# Co-dosing with one-site and two-site adsorption

**On the statement.** A surface starts with $N$ equivalent free sites. It receives two precursors at once: a Zn precursor A that takes one site per molecule, and an Al precursor B that takes two. Let $v$ be the free fraction of the initial sites, with $v=1$ at time $t=0$, and let $n_A$ and $n_B$ be the numbers of adsorbed molecules per initial site. For well-mixed free sites the uptake rates are

$$\frac{dn_A}{dt}=a\,v,\qquad \frac{dn_B}{dt}=b\,v^2,$$

with positive constants $a$ and $b$, both in units of inverse time. At saturation, with $\rho=b/a$,

$$n_A=\frac{a}{2b}\ln\!\left(1+\frac{2b}{a}\right)=\frac{\ln(1+2\rho)}{2\rho},\qquad n_B=\frac{1-n_A}{2}.$$

For the model system with $b/a$ = 1, this gives $n_A$ = 0.549 and $n_B$ = 0.225.

**On the factor 2.** The constant $b$ counts molecules. Each B molecule removes two sites, so B removes sites at the rate $2bv^2$. If a constant $b'$ counts lost sites instead, then $b'=2b$ and the same result reads $n_A=(a/b')\ln(1+b'/a)$.

## First derivation: rate equations with time eliminated

**On the site balance.** Free sites disappear through both reactions:

$$\frac{dv}{dt}=-\left(av+2bv^2\right).$$

Adding the uptake rates with their site counts gives $d(v+n_A+2n_B)/dt=0$. The sum equals 1 at the start, so $v+n_A+2n_B=1$ at every time.

**On whether the surface fills.** Since $0\le v\le 1$, the loss rate lies between $av$ and $(a+2b)v$. Therefore

$$e^{-(a+2b)t}\le v(t)\le e^{-at}.$$

The upper bound sends $v$ to zero as $t\to\infty$. The lower bound keeps $v$ positive at every finite time. Thus $v$ falls strictly from 1 towards 0 and can replace $t$ as the independent variable.

**On dividing by $v$.** Because $v>0$ at finite times, the quotient of the two rates may be reduced:

$$\frac{dn_A}{dv}=-\frac{av}{av+2bv^2}=-\frac{a}{a+2bv}.$$

The minus sign says that $n_A$ grows while $v$ falls. Integration from $v=1$ down to $v=0$ absorbs it by exchanging the limits:

$$n_A=\int_0^1\frac{a\,dv}{a+2bv}.$$

**On the logarithm.** Put $y=a+2bv$, so $dv=dy/(2b)$ and $y$ runs from $a$ to $a+2b$. Then

$$n_A=\frac{a}{2b}\int_a^{a+2b}\frac{dy}{y}=\frac{a}{2b}\ln\!\left(1+\frac{2b}{a}\right).$$

With $v=0$, the site balance gives $n_B=(1-n_A)/2$. Direct integration agrees:

$$n_B=\int_0^1\frac{bv\,dv}{a+2bv}=\frac12\int_0^1\left(1-\frac{a}{a+2bv}\right)dv=\frac{1-n_A}{2}.$$

**On the time that dropped out.** The reciprocal $u=1/v$ obeys the linear equation $du/dt=au+2b$ with $u(0)=1$. Its solution gives

$$v(t)=\frac{a\,e^{-at}}{a+2b\left(1-e^{-at}\right)}.$$

Integrating $av(t)$ and $bv(t)^2$ over all times returns the same two saturation values.

## Second derivation: counting random events on finitely many sites

**On the rates for pairs.** Let each free site take an A molecule at rate $a$, and let each unordered pair of free sites take a B molecule at rate $2b/N$. With $m$ free sites there are $m(m-1)/2$ pairs, so the total event rates are

$$am\quad\text{for A},\qquad \frac{b\,m(m-1)}{N}\quad\text{for B}.$$

Per initial site, with $m=vN$, these become $av$ and $bv(v-1/N)$. The second tends to $bv^2$ for large $N$, which fixes the factor in the pair rate.

**On the next event.** The next molecule is A with probability $p_m$ and B with probability $q_m$:

$$p_m=\frac{1}{1+\rho(m-1)/N},\qquad q_m=1-p_m.$$

Let $E_m$ be the expected number of A molecules still to be adsorbed when $m$ sites are free. Then $E_0=0$, $E_1=1$, and for $m\ge2$

$$E_m=p_m(1+E_{m-1})+q_mE_{m-2}.$$

**On taking differences.** Define $D_m=E_m-E_{m-1}$. Subtracting $E_{m-1}$ from both sides of the recursion gives

$$D_m=p_m-q_mD_{m-1},\qquad D_1=1.$$

If $D_m$ and $D_{m-1}$ were equal, each would be $p_m/(1+q_m)$. This suggests the comparison value

$$f_m=\frac{p_m}{1+q_m}=\frac{1}{1+2\rho(m-1)/N}.$$

**On the error of that comparison.** Let $e_m=D_m-f_m$, so $e_1=0$. Inserting $p_m=f_m(1+q_m)$ gives, for $m\ge2$,

$$e_m=q_m(f_m-f_{m-1})-q_me_{m-1}.$$

The function $1/(1+2\rho x)$ has a slope of magnitude at most $2\rho$ for $x\ge0$, so $|f_m-f_{m-1}|\le2\rho/N$. Also $q_m\le Q$, where $Q=\rho/(1+\rho)$. If $|e_{m-1}|\le2\rho^2/N$, then

$$|e_m|\le Q\left(\frac{2\rho^2}{N}+\frac{2\rho}{N}\right)=\frac{2\rho^2}{N}.$$

By induction this bound holds for every $m$ from 1 to $N$.

**On the sum that becomes an integral.** Since $E_N=\sum_{m=1}^N D_m$,

$$\frac{E_N}{N}=\frac1N\sum_{m=1}^N\frac{1}{1+2\rho(m-1)/N}+\frac1N\sum_{m=1}^N e_m.$$

The first term is a left-endpoint sum of a decreasing function. It exceeds the integral by at most $1/N$ times the total fall of the function, $2\rho/(1+2\rho)$. Hence

$$\left|\frac{E_N}{N}-\int_0^1\frac{dx}{1+2\rho x}\right|\le\frac1N\left(2\rho^2+\frac{2\rho}{1+2\rho}\right).$$

As $N\to\infty$ at fixed $\rho$, the right side vanishes and

$$n_A=\lim_{N\to\infty}\frac{E_N}{N}=\frac{\ln(1+2\rho)}{2\rho}.$$

**On the B molecules.** Any remaining free site can still take A, so a run ends with no free site. Each run then satisfies (number of A) + 2(number of B) = $N$. Taking expectations and dividing by $N$ gives $n_B=(1-n_A)/2$ in the limit.

**On a finite check.** For $N$ = 80 and $b/a$ = 1, the recursion gives $E_N/N$ = 0.5521. Its distance from the limiting value is 0.0028, within the derived bound of 0.033.

## What each route assumes

**Shared premises.** All sites are equivalent, adsorption is irreversible, and no sites are created during the dose. An A molecule takes one site and a B molecule takes two. The dose lasts until saturation.

**The rate-equation route.** It treats $v$ as a continuous, deterministic variable. Good mixing enters through the product $v\cdot v$ in the B rate. Constancy of $a$ and $b$ separately can be relaxed: a common positive factor $g(t)$ in both rates cancels from $dn_A/dv$. Saturation then requires that the time integral of $g$ diverge.

**The counting route.** It treats adsorption as random single events with rates fixed by the current number of free sites. Good mixing enters because every pair of free sites is eligible at the same rate. The route yields an expected uptake, and the logarithm follows in the limit $N\to\infty$. It does not use the differential equation for $v$.

## Reading the result

**On the two limits.** As $\rho\to0$, $n_A\to1$ and $n_B/\rho\to1/2$. As $\rho\to\infty$, $n_A\to0$ and $n_B\to1/2$: two sites per molecule cap the B uptake at half a molecule per initial site.

**On film composition.** Suppose each adsorbed molecule leaves one metal atom. The Al fraction of the adsorbed metal is then

$$x_{\mathrm{Al}}=\frac{n_B}{n_A+n_B}=\frac{1-n_A}{1+n_A}.$$

At the start of the dose the molecular rates give an Al fraction $b/(a+b)$, here 0.500. At saturation the fraction is 0.291. The difference arises because the Al share of the molecules adsorbing at free fraction $v$ is $bv/(a+bv)$, which decreases as the surface fills.

**On a dose stopped early.** Stopping at free fraction $v$ changes the lower limit of the integral:

$$n_A(v)=\frac{a}{2b}\ln\frac{a+2b}{a+2bv},\qquad n_B(v)=\frac{1-v-n_A(v)}{2}.$$

At $v=1/2$ the model's Al fraction is 0.423, higher than at saturation. A shorter dose therefore changes the composition as well as the amount adsorbed.

The Al fraction at the start of the dose is compared with the fractions at $v=1/2$ and at saturation, each plotted against $b/a$. At every ratio shown, the film is richest in Al at the start and poorest at saturation. The three curves draw together at both ends of the range, where one precursor dominates, and lie well apart in between.

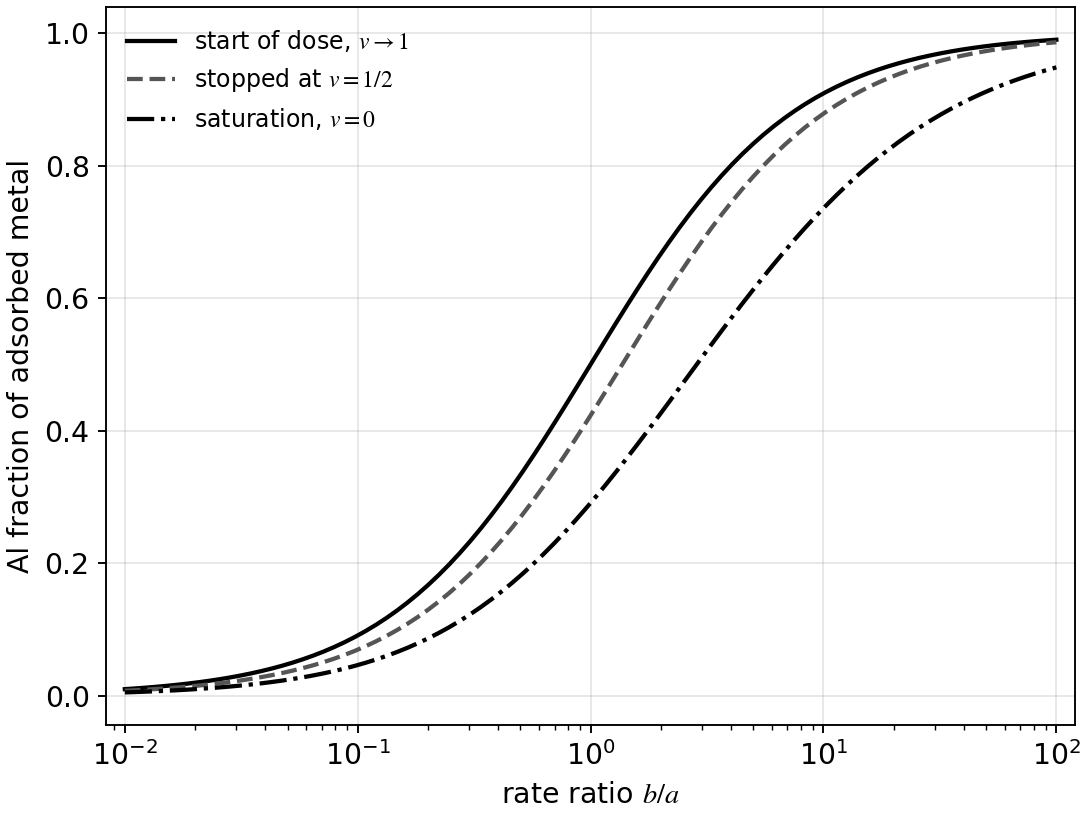

